# Total crosstalk of a Lorentzian ring demultiplexer on a long carrier comb

**Goal.** A comb of equal-power carriers with frequency spacing $D$ travels along a bus waveguide. A ring resonator with full width at half maximum $G$ drops one of them. This guide derives the total unwanted power at the drop port, relative to the wanted power:

$$X = x\coth x-1,\qquad x=\frac{\pi G}{2D}.$$

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

1. The carriers are unmodulated and lie at $f_n=f_0+nD$, where $n$ is an integer. The wanted carrier is $n=0$.
2. The ring is the first one on the bus, so every carrier reaches it with the same power $P$.
3. The ring is linear and has a single resonance, centred on $f_0$. Its other longitudinal orders are left out, which is the meaning of neglecting the wrapping by the free spectral range.
4. The coupling and loss rates of the ring are the same at all carrier frequencies.
5. The detector at the drop port reports power averaged over a whole number of periods $1/D$.
6. The comb is long on both sides of the wanted carrier. It is first given $N$ carriers on each side, and then $N\to\infty$.

Fields vary in time as $e^{-i2\pi ft}$. All widths and spacings are ordinary frequencies, not angular ones. Crosstalk $X$ is a ratio of powers, and its decibel value is $10\log_{10}X$.

## 2. The drop response of one ring

Let $|A|^2$ be the energy stored in the ring and $|s|^2$ the power in the bus. Energy leaves the ring at the rate $\kappa_1$ into the bus, $\kappa_2$ into the drop waveguide and $\kappa_0$ through internal loss. The sum is $\kappa=\kappa_0+\kappa_1+\kappa_2$. The single-mode amplitude equation, with $\omega_0=2\pi f_0$, is

$$\frac{dA}{dt}=-\left(i\omega_0+\frac{\kappa}{2}\right)A+\sqrt{\kappa_1}\,s,\qquad s_{\rm drop}=\sqrt{\kappa_2}\,A.$$

**Predict.** A steady carrier at angular frequency $\omega$ drives the ring. What replaces the time derivative, and what is $A$?

The derivative becomes $-i\omega A$. Collecting the terms in $A$ gives

$$A=\frac{\sqrt{\kappa_1}\,s}{\kappa/2-i(\omega-\omega_0)}.$$

The dropped fraction of the power follows from the squared modulus:

$$T=\frac{|s_{\rm drop}|^2}{|s|^2}=\frac{\kappa_1\kappa_2}{\kappa^2/4+(\omega-\omega_0)^2}.$$

Divide numerator and denominator by $\kappa^2/4$, and write $\omega-\omega_0=2\pi\delta$:

$$T(\delta)=\frac{T_0}{1+(4\pi\delta/\kappa)^2},\qquad T_0=\frac{4\kappa_1\kappa_2}{\kappa^2}.$$

The response falls to $T_0/2$ when $4\pi|\delta|/\kappa=1$, that is, at $\delta=\pm\kappa/(4\pi)$. The distance between these two points is the full width, $G=\kappa/(2\pi)$. Hence

$$T(\delta)=\frac{T_0}{1+(2\delta/G)^2}.$$

The loaded quality factor, which includes both couplings and the internal loss, is $Q=\omega_0/\kappa=f_0/G$.

## 3. Why the carrier powers add

The ring is linear, so the field at the drop port is the sum of the dropped carriers:

$$s_{\rm drop}(t)=\sum_{n=-N}^{N}b_n e^{-i2\pi(f_0+nD)t},\qquad |b_n|^2=P\,T(nD).$$

The phases of the constants $b_n$ are arbitrary.

**Predict.** The squared modulus contains products of different carriers. What does the average over one period $1/D$ do to them?

The product of carriers $m$ and $n$ oscillates as $e^{-i2\pi(m-n)Dt}$. For $m\ne n$ this factor completes a whole number of cycles in the time $1/D$, so its integral is zero. For $m=n$ the factor is 1. The averaged power is therefore

$$\overline{|s_{\rm drop}|^2}=P\sum_{n=-N}^{N}T(nD).$$

The wanted part is the term $n=0$, equal to $PT_0$. Divide the remaining terms by it. Both $P$ and $T_0$ cancel:

$$X_N=\sum_{\substack{n=-N\\n\ne0}}^{N}\frac{1}{1+(2nD/G)^2}.$$

Thus the insertion loss of the ring at resonance does not enter the relative crosstalk under these premises.

## 4. One dimensionless parameter

Define

$$a=\frac{G}{2D}.$$

Then $2nD/G=n/a$, and each term becomes $a^2/(a^2+n^2)$. The terms for $n$ and $-n$ are equal, so

$$X_N=2\sum_{n=1}^{N}\frac{a^2}{a^2+n^2}.$$

Every term is smaller than $a^2/n^2$, and the series $\sum 1/n^2$ converges. The limit $N\to\infty$ therefore exists:

$$X=2\sum_{n=1}^{\infty}\frac{a^2}{a^2+n^2}.$$

**Predict.** Which term must be added to turn $X$ into a sum over all integers?

The missing term is $n=0$, whose value is $a^2/a^2=1$. So

$$1+X=\sum_{n=-\infty}^{\infty}\frac{a^2}{a^2+n^2}.$$

The remaining task is to evaluate this sum.

## 5. Evaluating the sum with a Fourier series

We look for a function whose Fourier coefficients contain $1/(a^2+n^2)$. Integrating an exponential $e^{a\theta}$ against $e^{-in\theta}$ produces $1/(a-in)$. Adding the corresponding result for $e^{-a\theta}$ will produce the required denominator. This suggests the function

$$g(\theta)=\cosh(a\theta),\qquad -\pi\le\theta\le\pi,$$

continued with period $2\pi$. Since $g(-\pi)=g(\pi)$, the continued function is continuous. It is also piecewise smooth. Dirichlet's theorem then states that its Fourier series converges to $g(\theta)$ at every point, including $\theta=\pi$.

The coefficients are

$$c_n=\frac{1}{2\pi}\int_{-\pi}^{\pi}\cosh(a\theta)e^{-in\theta}\,d\theta
=\frac{1}{4\pi}\int_{-\pi}^{\pi}\left[e^{(a-in)\theta}+e^{-(a+in)\theta}\right]d\theta.$$

For the first exponential, use $e^{\pm in\pi}=(-1)^n$:

$$\int_{-\pi}^{\pi}e^{(a-in)\theta}d\theta
=\frac{e^{(a-in)\pi}-e^{-(a-in)\pi}}{a-in}
=\frac{2(-1)^n\sinh(\pi a)}{a-in}.$$

The second integral follows by replacing $a$ with $-a$. The sign change of the sinh cancels the sign change of the denominator:

$$\int_{-\pi}^{\pi}e^{-(a+in)\theta}d\theta
=\frac{2(-1)^n\sinh(\pi a)}{a+in}.$$

**Predict.** Add the two fractions. What happens to the imaginary parts?

They cancel, because

$$\frac{1}{a-in}+\frac{1}{a+in}=\frac{2a}{a^2+n^2}.$$

The coefficient is therefore

$$c_n=\frac{(-1)^n a\sinh(\pi a)}{\pi(a^2+n^2)}.$$

The Fourier series reads

$$\cosh(a\theta)=\sum_{n=-\infty}^{\infty}\frac{(-1)^n a\sinh(\pi a)}{\pi(a^2+n^2)}e^{in\theta}.$$

**Predict.** The comb sum has no alternating signs. Which value of $\theta$ removes them?

At $\theta=\pi$ the exponential is $e^{in\pi}=(-1)^n$, and the product of the two signs is 1. Thus

$$\cosh(\pi a)=\frac{a\sinh(\pi a)}{\pi}\sum_{n=-\infty}^{\infty}\frac{1}{a^2+n^2}.$$

Multiply both sides by $\pi a/\sinh(\pi a)$, which is finite because $a>0$:

$$\sum_{n=-\infty}^{\infty}\frac{a^2}{a^2+n^2}=\pi a\coth(\pi a).$$

Subtract the wanted carrier and set $x=\pi a=\pi G/(2D)$:

$$\boxed{X=x\coth x-1,\qquad x=\frac{\pi G}{2D}}$$

## 6. The narrow-filter limit, with an error bound

**Predict.** When $a$ is small, what is the leading form of one term $a^2/(a^2+n^2)$?

It is $a^2/n^2$. The difference between the two can be written out:

$$\frac{a^2}{n^2}-\frac{a^2}{a^2+n^2}=\frac{a^4}{n^2(a^2+n^2)}.$$

This difference is positive and smaller than $a^4/n^4$. Sum over $n\ge1$, double the result, and use Euler's sums $\sum 1/n^2=\pi^2/6$ and $\sum 1/n^4=\pi^4/90$:

$$0<\frac{\pi^2a^2}{3}-X<\frac{\pi^4a^4}{45}.$$

In terms of $x=\pi a$,

$$\frac{x^2}{3}-\frac{x^4}{45}<X<\frac{x^2}{3}.$$

Dividing by $x^2$ and letting $x\to0$ squeezes $X/x^2$ to $1/3$. Hence

$$X\to\frac{x^2}{3}=\frac{\pi^2G^2}{12D^2}\qquad(G/D\to0).$$

In this limit, halving the linewidth at fixed spacing divides the crosstalk by four.

The upper bound also gives a design rule. Suppose the crosstalk must stay below $X_{\max}$. It is sufficient to require $x^2/3\le X_{\max}$. With $G=f_0/Q$ this becomes

$$Q\ge\frac{\pi f_0}{2D\sqrt{3X_{\max}}}.$$

Because $X<x^2/3$ for every $x>0$, this condition is sufficient for any positive $X_{\max}$ within the premises.

## 7. The opposite limit as a check

**Predict.** If the filter spans many carriers, by what can the sum over $n$ be replaced?

It can be replaced by an integral over frequency divided by the spacing. The area of the normalised Lorentzian is

$$\int_{-\infty}^{\infty}\frac{d\delta}{1+(2\delta/G)^2}=\frac{\pi G}{2}.$$

Dividing by $D$ gives $x$ for the total and $x-1$ after the wanted carrier is removed. The closed result must reproduce this. Using

$$x\coth x=x+\frac{2x}{e^{2x}-1},$$

we find

$$X-(x-1)=\frac{2x}{e^{2x}-1}\to0\qquad(x\to\infty).$$

The parameter $x$ thus has a direct meaning: it is the area of the normalised filter line measured in units of the carrier spacing.

Replacing the sum over carriers by an integral gives the straight line $x-1$, plotted here against $x$ together with the full crosstalk of the infinite comb and the narrow-filter form $x^2/3$. The full curve follows the parabola at small $x$, then falls below it and approaches the straight line from above.

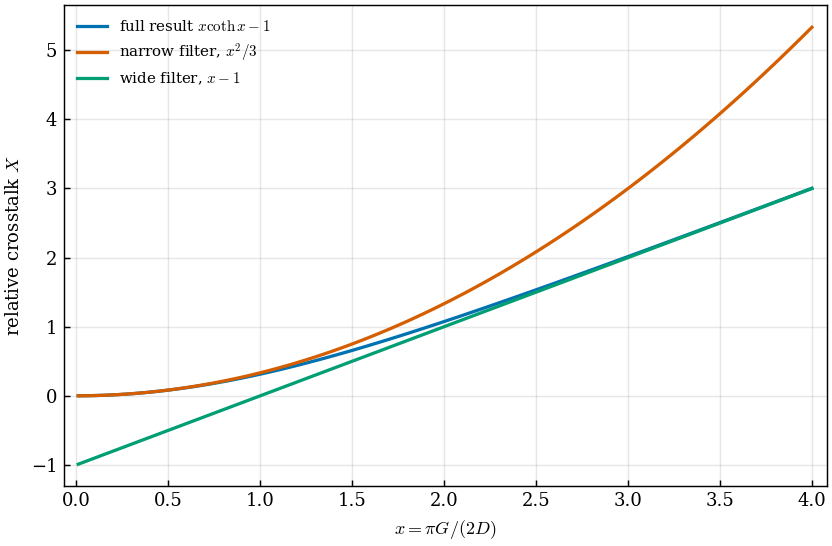

## 8. How much comes from the nearest neighbours?

The two carriers at $n=\pm1$ contribute

$$X_1=\frac{2a^2}{1+a^2}.$$

**Predict.** For a narrow filter, does their share of $X$ tend to one?

It does not. Both $X_1$ and $X$ scale as $a^2$, so their ratio tends to a constant:

$$\frac{X_1}{X}\to\frac{2a^2}{\pi^2a^2/3}=\frac{6}{\pi^2}.$$

This is 60.8 %. The remaining share belongs to more distant carriers, however narrow the filter is made.

For a finite comb with $N$ carriers on each side, the omitted part satisfies

$$0<X-X_N=2\sum_{n=N+1}^{\infty}\frac{a^2}{a^2+n^2}
<2a^2\int_N^\infty\frac{d\nu}{\nu^2}=\frac{2a^2}{N}.$$

The integral bound holds because $1/\nu^2$ decreases: each term $1/n^2$ is smaller than the integral of $1/\nu^2$ from $n-1$ to $n$.

**Predict.** What is the crosstalk if the wanted carrier is at the end of a long comb?

Neighbours then exist on one side. The symmetric sum loses half of its terms, and the result is $X/2$.

## 9. Numerical illustration: silicon rings near 1310 nm

Take a silicon ring with loaded $Q$ of 5000, a carrier spacing of 400 GHz and a wanted carrier at a vacuum wavelength of 1310 nm. The premises of Section 1 apply.

**Predict.** Which quantity must be found before $x$ can be calculated?

The linewidth is needed, and it follows from the carrier frequency:

- The carrier frequency is $f_0=c/\lambda$ = 2.288 × 10⁵ GHz.
- The linewidth is $G=f_0/Q$ = 45.8 GHz.
- The ratio is $a=G/(2D)$ = 0.0572.
- The parameter is $x=\pi a$ = 0.180.

The total crosstalk of the long comb is

$X=x\coth x-1$ = 0.01075, or -19.69 dB.

The narrow-filter form $x^2/3$ gives 0.01077. It lies above the full result, as the inequality in Section 6 requires.

Partial sums show how the total builds up:

| Carriers on each side | Relative crosstalk |
|---|---|
| 1 | 0.006525 |
| 2 | 0.008160 |
| 8 | 0.009976 |
| Infinite comb | 0.01075 |

The two nearest neighbours supply 60.7 % of the infinite-comb total. With 8 carriers on each side, the crosstalk is -20.01 dB, and the infinite-comb formula is an upper bound for it.